\section*{Moment formation in the Anderson model: a wrong energy comparison and its repair}

My first attempt below is \textbf{wrong}: it finds a local moment for every $U>0$. I trace the error to one line and then derive the Hartree--Fock criterion $U\rho_d(E_F)>1$.

\subsection*{Model and conventions}

I take one orbital with repulsion $U>0$, coupled to a flat band of infinite width:
\begin{equation}
H=\sum_{ks}\epsilon_k c^\dagger_{ks}c_{ks}+\epsilon_d\sum_s\hat n_s+U\hat n_\uparrow\hat n_\downarrow+V\sum_{ks}\left(c^\dagger_{ks}d_s+d^\dagger_s c_{ks}\right),
\qquad \hat n_s=d^\dagger_s d_s .
\end{equation}
The temperature is zero and energies are measured from $E_F=0$. The half-width of the level is $\Delta=\pi V^2\rho_0$, with $\rho_0$ the band density of states per spin. I write $n_s=\langle\hat n_s\rangle$, $m=n_\uparrow-n_\downarrow$ and $u=U/(\pi\Delta)$. Every statement about a moment refers to the Hartree--Fock approximation with a fixed spin axis.

In that approximation the electrons move in a one-particle Hamiltonian $H_0$, obtained from $H$ by dropping the interaction and putting the level of spin $s$ at $\epsilon_s=\epsilon_d+Un_{-s}$. A level at $\epsilon$ has the spectral density per spin and the occupation
\begin{equation}
\rho_d(E)=\frac{\Delta/\pi}{(E-\epsilon)^2+\Delta^2},\qquad
\nu(\epsilon)=\int_{-\infty}^0\rho_d\,dE=\frac12-\frac1\pi\arctan\frac{\epsilon}{\Delta}.
\end{equation}
Self-consistency means $n_s=\nu(\epsilon_s)$, or
\begin{equation}
\cot(\pi n_s)=\frac{\epsilon_d+Un_{-s}}{\Delta}. \label{eq:sc}
\end{equation}
By the Hellmann--Feynman theorem, the ground-state energy of one spin species in $H_0$, counted from its value at $\epsilon=0$, is
\begin{equation}
w(\epsilon)=\int_0^\epsilon\nu(\epsilon')\,d\epsilon'=\epsilon\,\nu(\epsilon)+\frac{\Delta}{2\pi}\ln\left(1+\frac{\epsilon^2}{\Delta^2}\right).
\end{equation}

At the symmetric point $\epsilon_d=-U/2$ I have $\epsilon_\uparrow+\epsilon_\downarrow=U(n_\uparrow+n_\downarrow-1)$, while $\nu(\epsilon_\uparrow)+\nu(\epsilon_\downarrow)-1$ has the sign opposite to $\epsilon_\uparrow+\epsilon_\downarrow$. Self-consistency therefore forces $n_\uparrow+n_\downarrow=1$, so that $\epsilon_\uparrow=-Um/2$ and $\epsilon_\downarrow=Um/2$. Levels built from a trial moment $m$ return the moment
\begin{equation}
m_{\rm out}(m)=\frac2\pi\arctan\frac{\pi u m}{2}. \label{eq:out}
\end{equation}

\subsection*{The attempt (wrong)}

I work at the symmetric point and look for the moment of lowest energy. For the energy I add up the occupied one-particle levels of both spins:
\begin{equation}
\text{total energy}=W\equiv w(\epsilon_\uparrow)+w(\epsilon_\downarrow)\qquad\text{(wrong)}. \label{eq:bad}
\end{equation}
Inserting the two levels gives
\begin{equation}
W(m)=-\frac{Um}{\pi}\arctan\frac{Um}{2\Delta}+\frac{\Delta}{\pi}\ln\left(1+\frac{U^2m^2}{4\Delta^2}\right)
=-\frac{U^2m^2}{4\pi\Delta}+O(m^4),
\end{equation}
with slope
\begin{equation}
\frac{dW}{dm}=-\frac U2\,m_{\rm out}(m). \label{eq:slope}
\end{equation}
The slope is negative throughout $0<m\le1$. I conclude, wrongly, that the threshold is $U_c=0$ and that the moment jumps to $m=1$ for any repulsion, however broad the level.

\subsection*{The symptom}

The supposed ground state does not reproduce itself. Equation~\eqref{eq:out} gives $m_{\rm out}(1)<1$ for every finite $u$. Moreover, $\arctan y<y$ for $y>0$, so $m_{\rm out}<um$ for any positive $m$. For $u\le1$ there is thus no self-consistent moment at all, although $W$ favours one. My energy and my equation of motion contradict each other.

A count in the limit $\Delta\to0$ shows that the energy is at fault. One electron of definite spin costs $\epsilon_d$. A determinant in which each spin occupies the orbital with probability $1/2$ has double occupancy $1/4$ and costs $\epsilon_d+U/4$. The moment gains $U/4$. My formula gives $W(0)-W(1)\to U/2$, twice as much.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:bad}. Each of the two levels contains the full repulsion from the other spin, so $\langle H_0\rangle$ contains $2Un_\uparrow n_\downarrow$. By Wick's theorem the interaction energy of the determinant is $Un_\uparrow n_\downarrow$. The decoupling reads
\begin{equation}
U\hat n_\uparrow\hat n_\downarrow\;\to\;Un_\downarrow\hat n_\uparrow+Un_\uparrow\hat n_\downarrow-Un_\uparrow n_\downarrow ,
\end{equation}
and I left out the last term. Being a number, it has no effect on the orbitals or on Eq.~\eqref{eq:sc}. But it depends on the moment: at the symmetric point it equals $-U/4+Um^2/4$, and so it is of the same order in $m$ as the term I kept.

\subsection*{The mended derivation}

For any $\epsilon_d$ I now use
\begin{equation}
\mathcal E(n_\uparrow,n_\downarrow)=w(\epsilon_\uparrow)+w(\epsilon_\downarrow)-Un_\uparrow n_\downarrow ,\qquad
\frac{\partial\mathcal E}{\partial n_{-s}}=U\left[\nu(\epsilon_s)-n_s\right].
\end{equation}
Its stationary points are the solutions of Eq.~\eqref{eq:sc}, and there it equals $\langle H\rangle$ up to a fixed constant. The contradiction is gone.

The function $g(y)=\nu(\epsilon_d+Uy)$ decreases and takes values between 0 and 1, so there is one nonmagnetic solution $n=g(n)$. Its spectral density at the Fermi level is $\rho_d(E_F)=\sin^2(\pi n)/(\pi\Delta)$. I put $n_{\uparrow,\downarrow}=n\pm m/2$ and use $w''=-\rho_d(E_F)$:
\begin{equation}
\mathcal E(m)-\mathcal E(0)=\frac{Um^2}{4}\left[1-U\rho_d(E_F)\right]+O(m^4).
\end{equation}
The 1 in the bracket is the restored term. The nonmagnetic solution is unstable when
\begin{equation}
U\rho_d(E_F)>1 .
\end{equation}
A magnetic solution then exists. Since $g'(n)=-U\rho_d(E_F)$, the function $g(g(y))-y$ is positive just above $y=n$. It is negative at $y=1$, so it has a zero $y_*>n$, and $n_\uparrow=y_*$, $n_\downarrow=g(y_*)<n$ solve Eq.~\eqref{eq:sc}.

Setting $U\rho_d(E_F)=1$ and using Eq.~\eqref{eq:sc} gives the boundary of the instability, with $0<n<1$ as parameter:
\begin{equation}
\frac{U}{\pi\Delta}=\frac{1}{\sin^2(\pi n)},\qquad \epsilon_d=\Delta\cot(\pi n)-Un .
\end{equation}
The smallest $U$ on it is $U_c=\pi\Delta$, reached at $n=1/2$, where $\epsilon_d=-U/2$.

At the symmetric point Eq.~\eqref{eq:slope} is replaced by $d\mathcal E/dm=(U/2)(m-m_{\rm out})$. With $x=\pi m/2$ this vanishes when
\begin{equation}
\tan x=ux . \label{eq:tan}
\end{equation}
On $0<x<\pi/2$ the ratio $\tan x/x$ rises monotonically from 1 to infinity, so there is one positive root for $u>1$ and none otherwise. From $u=1+x^2/3+O(x^4)$, the moment just above threshold is
\begin{equation}
m\simeq\frac{2\sqrt3}{\pi}\left(\frac{U-U_c}{U_c}\right)^{1/2}.
\end{equation}

\subsection*{The size of the error}

The slip does harm even if I take the correct moment from Eq.~\eqref{eq:tan} and use $W$ just to compare the two solutions. The mended gain $G=\mathcal E(0)-\mathcal E(m)$ and the wrong gain $G_{\rm w}=W(0)-W(m)$ are
\begin{equation}
G=\frac{\Delta}{\pi}\left(x\tan x+2\ln\cos x\right),\qquad
G_{\rm w}=G+\frac{Um^2}{4}=\frac{2\Delta}{\pi}\left(x\tan x+\ln\cos x\right).
\end{equation}
The bracket in $G$ starts from zero and has the derivative $(2x-\sin2x)/(2\cos^2x)>0$, so the magnetic solution lies lower. Because $G_{\rm w}-2G=-(2\Delta/\pi)\ln\cos x>0$, the slip overstates the gain by more than a factor of 2. The factor tends to 2 as $u\to\infty$, in agreement with the count above. Near threshold even the power is wrong:
\begin{equation}
G\simeq\frac{3\Delta}{2\pi}(u-1)^2,\qquad G_{\rm w}\simeq\frac{3\Delta}{\pi}(u-1),\qquad \frac{G_{\rm w}}{G}\simeq\frac{2}{u-1}.
\end{equation}

For numbers I take a model GaAs dot with a single orbital, held at $\epsilon_d=-U/2$. The barrier gates change $\Delta$, the sum of the half-widths due to both leads, at fixed $U$. I set $U=e^2/C$, where $C=8\varepsilon_r\varepsilon_0a$ is the capacitance of a thin conducting disc of assumed radius $a=$ 50 nm in a uniform dielectric. For $\varepsilon_r$ I use the compiled room-temperature static value of GaAs, 12.87 (Rakita 2019), and assume that it holds at zero temperature. The results belong to this model. They are $U=$ 3.51 meV and a moment for $\Delta<U/\pi=$ 1.12 meV.

With the barriers opened to $u=$ 0.8, that is $\Delta=$ 1.40 meV, the solution is $m=0$. The wrong attempt predicts $m=1$ with a gain of 0.584 meV. Those levels return a moment of 0.572, and the mended function $\mathcal E$ is higher at $m=1$ than at $m=0$ by 0.295 meV.

Closing the barriers takes the dot through the threshold. At the self-consistent moment I find:
\begin{center}
\begin{tabular}{cccccc}
\hline
$u$ & $\Delta$ (meV) & $m$ & $G$ (meV) & $G_{\rm w}$ (meV) & $G_{\rm w}/G$\\
\hline
1.1 & 1.02 & 0.329 & 0.00450 & 0.0999 & 22.2\\
1.5 & 0.746 & 0.616 & 0.0642 & 0.398 & 6.19\\
2 & 0.559 & 0.742 & 0.152 & 0.636 & 4.18\\
4 & 0.280 & 0.887 & 0.383 & 1.07 & 2.81\\
\hline
\end{tabular}
\end{center}
The relative error diverges as $\Delta$ approaches $U/\pi$ from below. The absolute error, $Um^2/4$, grows as the barriers close and tends to $U/4=$ 0.879 meV.

The trial moment $m$ runs from 0 to 1 in the plot, which compares $\mathcal E(m)-\mathcal E(0)$ with $W(m)-W(0)$ for this dot at $U=$ 3.51 meV and $\epsilon_d=-U/2$. The wrong energy falls all the way to $m=1$ on both sides of the threshold. The mended one, higher by $Um^2/4$, has its minimum at $m=0$ for $u=$ 0.8 and at the self-consistent moment $m=$ 0.742 for $u=$ 2.

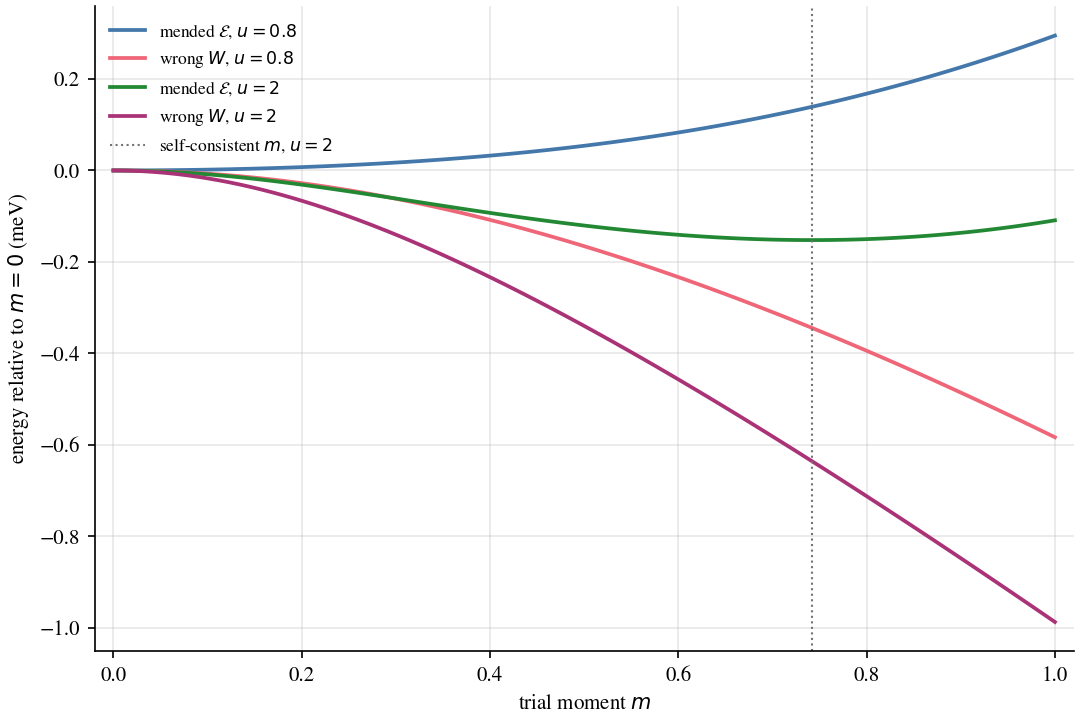

